# How the exclusion-principle-violating energy of Li⁺ responds to change

A quadruple excitation empties four occupied spin orbitals, so two-electron Li⁺ has none. Its linked fourth-order quadruple diagrams nevertheless sum to a nonzero energy $E_Q$. **How does $E_Q$ respond if we raise the nuclear charge, contract the basis, tighten the p shell, remove p orbitals or add a second ion?**

## The two-electron result

Use atomic units, real orbitals, a nonrelativistic Hamiltonian with fixed nuclei, and the sum of Fock operators as the unperturbed Hamiltonian. Indices $i,j,k,l$ label occupied spin orbitals and $a,b,c,d$ virtual ones. With orbital energies $\varepsilon$ and antisymmetrized Coulomb integrals $\langle ij\|ab\rangle$, the first-order wavefunction $\Psi_1$ has amplitudes

$$t_{ij}^{ab}=\frac{\langle ij\|ab\rangle}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}.$$

Let $E_2$ be the second-order energy and $E_{\rm true}$ the fourth-order term that passes through actual quadruply excited determinants. The linked-diagram theorem gives

$$E_Q=E_{\rm true}-E_2\langle\Psi_1|\Psi_1\rangle=\tfrac14\sum_{ijab}t_{ij}^{ab}Q_{ij}^{ab},\tag{1}$$

$$Q_{ij}^{ab}=\sum_{klcd}\langle kl\|cd\rangle\left[\tfrac14t_{ij}^{cd}t_{kl}^{ab}-\tfrac12P_{ij}t_{ik}^{ab}t_{jl}^{cd}+P_{ij}t_{ik}^{ac}t_{jl}^{bd}-\tfrac12P_{ab}t_{ij}^{ac}t_{kl}^{bd}\right].$$

The sums are unrestricted, and $P_{ij}f_{ij}=f_{ij}-f_{ji}$.

With two electrons, $i,j,k,l$ share two values. Every surviving term therefore repeats an index, as if a spin orbital were emptied twice: it is exclusion-principle-violating (EPV).

Define antisymmetric matrices $T_{ab}=t_{12}^{ab}$ and $W_{ab}=\langle12\|ab\rangle$, so that $E_2=\frac12\sum W_{ab}T_{ab}$ and $\langle\Psi_1|\Psi_1\rangle=\frac12\sum T_{ab}^2$. The four terms of $Q$ become, in order,

$$Q_{12}=E_2T-2E_2T-2TWT+2TWT=-E_2T.$$

Hence

$$E_Q=-E_2\langle\Psi_1|\Psi_1\rangle,\tag{2}$$

which agrees with (1) for $E_{\rm true}=0$. A negative $E_2$ makes $E_Q$ positive.

## Li⁺ in an sp basis

Assume a model basis of one normalized 1s function, with radial part proportional to $e^{-\zeta r}$, and $m=3$ normalized 2p functions, with radial part proportional to $re^{-\eta r}$. All numbers below belong to this model. Symmetry makes the Fock matrix of the $1s^2$ reference diagonal. For nuclear charge $Z$, the s–p exchange integral $K$, Coulomb integral $J$ and orbital energies are

$$K=\frac{28\zeta^3\eta^5}{3(\zeta+\eta)^7},\qquad J=\frac\eta2-\frac{\eta^5(3\zeta+\eta)}{2(\zeta+\eta)^5},$$

$$\varepsilon_s=\frac{\zeta^2}{2}-Z\zeta+\frac{5\zeta}{8},\qquad\varepsilon_p=\frac{\eta^2}{2}-\frac{Z\eta}{2}+2J-K.$$

Each of the $m$ excitations $s^2\to p_\mu^2$ has coupling $K$ and energy gap $D=2(\varepsilon_p-\varepsilon_s)$. Thus

$$E_2=-\frac{mK^2}{D},\qquad\langle\Psi_1|\Psi_1\rangle=\frac{mK^2}{D^2},\qquad E_Q=\frac{m^2K^4}{D^3}.\tag{3}$$

As the baseline take $Z=3$ and $\zeta=Z-5/16$, which minimizes the reference energy $\zeta^2-2Z\zeta+5\zeta/8$, and assume the exponent ratio $\eta/\zeta=$ 1. For equal exponents,

$$K=\frac{7\zeta}{96},\qquad D=\zeta\left(Z+\frac{17}{48}\right).\tag{4}$$

The baseline has $E_2=$ −348 meV and $\langle\Psi_1|\Psi_1\rangle=$ 0.00142, so $E_Q=$ 0.493 meV.

## Predictions by reasoning

Each change starts from the baseline.

**A. Raise $Z$ to 4 with the basis frozen.** The coupling contains no $Z$. The nucleus binds s more strongly than p, so the gap widens. $E_Q$ falls as $(Z+17/48)^{-3}$, to 0.457 of its value.

**B. Multiply both exponents by 1.2.** The s and p kinetic energies are equal and cancel in the gap. By (4), $K$ and $D$ both scale with $\zeta$. Four powers in the numerator against three in the denominator raise $E_Q$ by the factor 1.2.

**C. Multiply $\eta$ alone by 1.1.** Coupling and gap both grow, so they compete. At $\eta=\zeta$,

$$\frac{\partial\ln K}{\partial\ln\eta}=\frac32,\qquad\frac{\partial\ln D}{\partial\ln\eta}=\frac{2\zeta-Z+35/32}{Z+17/48}.$$

The second slope is 1.03. Four times the first minus three times the second is 2.90, so the coupling wins. Using this as a local power law predicts a rise by the factor 1.32.

**D. Keep a single p orbital.** Both factors in (2) are proportional to $m$, so $E_Q$ falls to $1/9$ of its value, leaving $+K^4/D^3$. Minimal-basis H₂ also has one virtual spatial orbital and obeys the same formula, with its bonding and antibonding orbitals replacing s and p.

**E. Add a second, noninteracting ion.** Now $E_2$ and the norm both double, so their product quadruples. But four electrons allow a true quadruple excitation, and (1) replaces (2). On each ion the reference couples to the normalized sum of its $p_\mu^2$ determinants with strength $g=\sqrt m\,K$. The state with both ions excited has gap $2D$ and is reached by two routes, each contributing $-g^2/D$. Therefore

$$E_{\rm true}=-\frac{(2g^2/D)^2}{2D},\qquad E_Q=-\frac{2g^4}{D^3}+\frac{4g^4}{D^3}=\frac{2g^4}{D^3}.$$

We predict a doubling.

## Calculation

The table evaluates the general integrals in (3), and uses (1) for the pair of ions. Ratios are relative to the baseline.

| Change | $K$ (hartree) | $D$ (hartree) | $E_Q$ (meV) | Calculated ratio | Predicted ratio |
|---|---|---|---|---|---|
| Baseline | 0.196 | 9.01 | 0.493 | 1 | 1 |
| A: higher charge | 0.196 | 11.7 | 0.225 | 0.457 | 0.457 |
| B: contracted basis | 0.235 | 10.8 | 0.592 | 1.20 | 1.20 |
| C: tighter p shell | 0.224 | 10.0 | 0.618 | 1.25 | 1.32 |
| D: one p orbital | 0.196 | 9.01 | 0.0548 | 0.111 | 1/9 |
| E: two ions | 0.196 | 9.01 | 0.986 | 2 | 2 |

Predictions A, B, D and E match. Prediction C has the right sign but overestimates the rise. For $\eta\gg\zeta$, $K\propto\eta^{-2}$ and $D\propto\eta^2$, so $E_Q\propto\eta^{-14}$ and the rise must reverse. Doubling $\eta$ already gives a ratio below one, 0.592.

A maximum in $E_Q$, between case C and $\eta=2\zeta$, marks where the widening gap overtakes the coupling. The figure shows it by plotting (3), relative to the baseline, against $\eta/\zeta$ on logarithmic axes, with $Z=$ 3, $\zeta=$ 2.69 and $m=$ 3 held fixed. The local power law of prediction C is the tangent at $\eta=\zeta$ and lies above the full result on both sides.

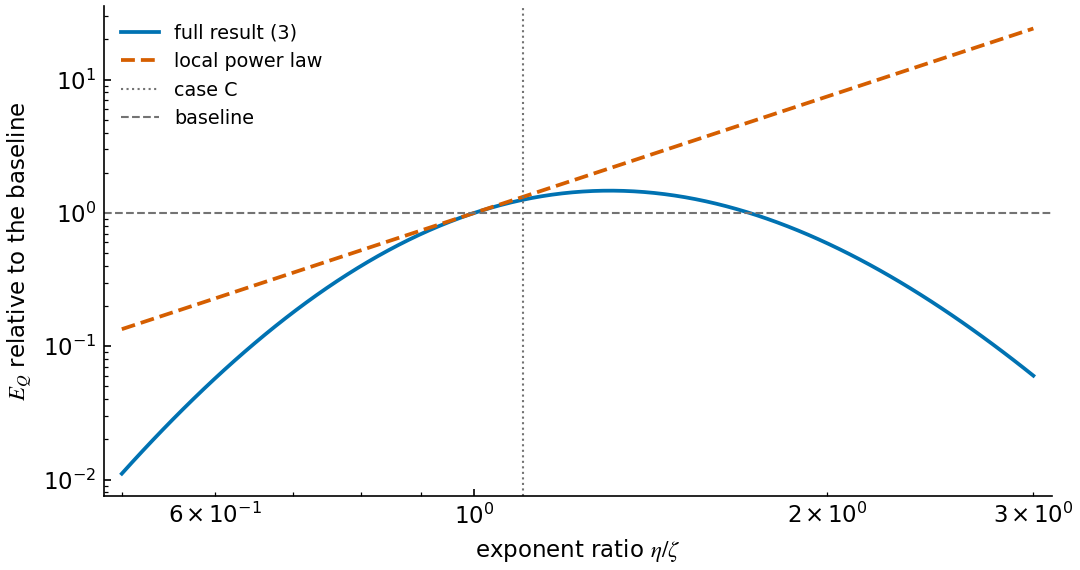

In case E, the true quadruple excitation cancels the cross terms between the ions in $-E_2\langle\Psi_1|\Psi_1\rangle$. What remains is the sum of the two ions' own EPV energies.